Auger-limited resistance-area product of an n-type base: four levels, one site

1. Statement and premises

A photodiode has an n-type base 0 < x < d with donor density N_D. The junction, of area A, lies at x = 0 and the back contact at x = d. The elementary charge is q > 0, k is Boltzmann's constant and T the temperature. The electron and hole densities n and p have equilibrium values n₀ and p₀, with n₀p₀ = n_i². Voltage V and current density J are positive in the forward direction, and R₀A = (∂J/∂V)⁻¹ at V = 0.

To be shown for a thin extrinsic base:

R₀A = 2kTτ_i/(q²N_D d),   (1)

where τ_i is the Auger-1 lifetime of the undoped material at the same temperature.

Premises:

(a) Each band is nondegenerate and in internal equilibrium at T, with quasi-Fermi level F_n or F_p. Doping changes neither levels nor transition rates.
(b) Pairs are created and destroyed by the Auger-1 process and its inverse, and by nothing else. There is no light.
(c) The base is neutral and the donors are ionised: n = N_D + p. "Extrinsic" means p ≪ N_D, so that n is set equal to N_D.
(d) The junction passes holes, blocks electrons and fixes F_n − F_p = qV at x = 0. The depletion layer and the p side add no current. There is no series resistance, and d does not depend on V.
(e) The back contact passes electrons and takes up no holes.

2. Four levels give the rate law

An Auger-1 event moves two electrons, so it needs two initial and two final states. Take conduction levels 1, 2, 3 and a valence level 4, with

E₁ + E₂ = E₃ + E₄.

In recombination one electron drops from 1 to 4 while the other rises from 2 to 3. Generation is the reverse. By microscopic reversibility both have the same rate constant w.

Let there be M such quartets per unit volume. The bands act as reservoirs: f₁, f₂, f₃ are Fermi occupations at F_n, and f₄ is one at F_p. The recombination and generation rates per volume are

r = Mw f₁f₂(1 − f₃)(1 − f₄),
g = Mw (1 − f₁)(1 − f₂)f₃f₄.

Each level obeys f/(1 − f) = exp[(F − E)/kT]. The level energies cancel in the ratio, leaving

r/g = exp[(F_n − F_p)/kT] = np/n_i²,   (2)

where the last step uses (a).

Nondegeneracy also sets 1 − f₁, 1 − f₂ and f₄ to 1, and gives f₃ = (n/N_c) exp[−(E₃ − E_c)/kT]. Here E_c is the conduction band edge and N_c its effective density of states. Hence

g = an,   a = (Mw/N_c) exp[−(E₃ − E_c)/kT],

with a independent of doping. The net recombination rate is

U = r − g = an(np/n_i² − 1).   (3)

Add a small excess δ to both n₀ and p₀. To first order U = δ/τ, with

τ = n_i²/[a n₀(n₀ + p₀)].

Setting n₀ = p₀ = n_i identifies τ_i = 1/(2a). In the extrinsic case

τ = 2τ_i n_i²/N_D²,   g = N_D/(2τ_i).   (4)

So each conduction electron creates pairs at the mean rate 1/(2τ_i).

3. One site gives the diode

Represent the base by one site of volume Ad, with a single value each of n and p. By (d) and (2), np/n_i² = exp(qV/kT).

By (e), the junction must supply every hole lost on the site. In the steady state J = qdU, so

J = [qnd/(2τ_i)] [exp(qV/kT) − 1].   (5)

Neutrality fixes n in closed form:

n = N_D/2 + [N_D²/4 + n_i² exp(qV/kT)]^(1/2).

Differentiate (5) at V = 0. The term in ∂n/∂V multiplies a vanishing bracket and drops out:

R₀A = 2kTτ_i/(q²n₀d).   (6)

In the extrinsic case n₀ = N_D, and (6) is (1). Under large reverse bias p → 0 and J → −J_s, with

J_s = qN_D d/(2τ_i).   (7)

Thus (1) reads R₀A = kT/(qJ_s). Equivalently J_s = qp₀d/τ with p₀ = n_i²/N_D. Both p₀ and τ carry a factor n_i², which cancels, so the band gap enters (1) through τ_i.

Noise check. At V = 0 take generation and recombination as independent Poisson streams, each of mean rate gAd. The junction holds p fixed, so each event sends a charge q through the circuit. The one-sided spectral density of the current is

S = 2q²·2gAd = 2q²n₀Ad/τ_i.

By (6) this equals 4kT/R₀, as Nyquist's theorem requires.

4. Comparison with the general base

Many levels. Every energy-conserving quartet obeys (2) and has a generation rate proportional to n. Summing over quartets replaces a by the sum of their coefficients. Equations (3) and (4) keep their form, and τ_i refers to the sum.

Continuous base. Let the holes move by diffusion with constant coefficient D. For n = N_D, equation (3) becomes U = Δ/τ, with Δ = p − p₀ and τ from (4). Then

D Δ″ = Δ/τ,   Δ(0) = p₀[exp(qV/kT) − 1],   Δ′(d) = 0.

With L = √(Dτ) and u = d/L, the solution is

Δ(x) = Δ(0) cosh[(d − x)/L]/cosh u.

The junction current is

J = −qDΔ′(0) = J_s (tanh u/u) [exp(qV/kT) − 1],

and therefore

R₀A = [2kTτ_i/(q²N_D d)] u coth u.   (8)

To bound the extra factor, use the partial-fraction expansion

u coth u = 1 + 2 Σ u²/(u² + m²π²),   m = 1, 2, 3, …

Each term is positive and smaller than u²/(m²π²), and Σ 1/m² = π²/6. Hence

1 < u coth u < 1 + u²/3.   (9)

The one-site model is the limit D → ∞ of the continuous base. For finite D, (8) exceeds (1) by a fraction less than u²/3, so "thin" means d ≪ L.

For d ≫ L, L replaces d in (1). Since L = (n_i/N_D)√(2Dτ_i), the doping cancels:

R₀A → kT√(2τ_i/D)/(q²n_i).   (10)

Recombining contact. Replace (e) by a hole flux sΔ into the contact. The extrinsic one-site balance becomes J = q(d/τ + s)Δ, which divides (1) by 1 + sτ/d. "Non-recombining" therefore means s ≪ d/τ.

5. Numbers

Take a model absorber standing for an HgCdTe base, with cutoff wavelength λ_c = 5 µm, T = 160 K and d = 5 µm. The following parameters are assumed, so the results are the model's and not the material's:

N_D = 10¹⁵ cm⁻³
τ_i = 5 ms
density-of-states masses m_c = 0.02 and m_v = 0.5 free-electron masses
hole mobility μ = 200 cm²/(V s)

Define the gap by E_g = hc/λ_c = 0.248 eV. For parabolic bands N_c = 2[m_c kT/(2πħ²)]^(3/2), and likewise N_v with m_v. Then

n_i = √(N_cN_v) exp(−E_g/2kT) = 3.84 × 10¹³ cm⁻³.

The small parameters of premises (a) and (c) are N_D/N_c = 0.036 and p₀/N_D = n_i²/N_D² = 0.0015.

One site, from (4), (7) and (1):

τ = 14.8 µs
J_s = 8.01 × 10⁻⁶ A/cm²
R₀A = 1721 Ω cm²

Keeping n₀ as in (6) lowers R₀A by 0.15 %. A contact with s = d/τ = 33.8 cm/s would halve it.

Continuous base: Einstein's relation gives D = μkT/q = 2.76 cm²/s, so L = 63.8 µm. The table varies d, with R₀A in Ω cm².

d (µm)   u   one site (1)   continuous (8)   ratio
5   0.0783   1721   1725   1.002
20   0.313   430.3   444.3   1.033
60   0.940   143.4   183.4   1.279
200   3.13   43.03   135.3   3.145

By (9), the continuous value exceeds the one-site value by less than 1 % for d up to 11.1 µm. At large d it levels off at the limit (10), 134.8 Ω cm², while (1) keeps falling as 1/d.

R₀A is plotted against d on logarithmic axes for the one-site result (1) and the continuous base (8), at fixed T = 160 K, N_D = 10¹⁵ cm⁻³ and τ_i = 5 ms. The two curves run together for d ≪ L and part as d approaches L = 63.8 µm. At d = L the one-site line crosses the limit (10), which the continuous curve approaches from above.

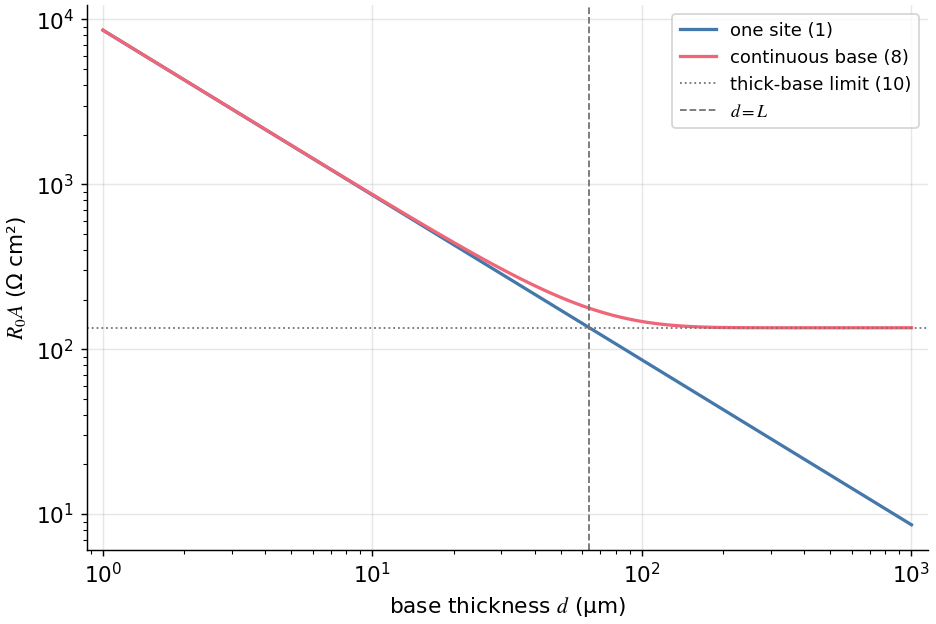

Finally take a square pixel of side 15 µm on the base with d = 5 µm. The site holds N_D Ad = 1.125 × 10⁶ electrons. Equation (1) gives R₀ = 7.65 × 10⁸ Ω, and the zero-bias noise is S = 1.16 × 10⁻²⁹ A²/Hz. In reverse saturation the pixel delivers J_s At/q = 1.125 × 10⁵ dark electrons to the readout in an integration time t = 1 ms.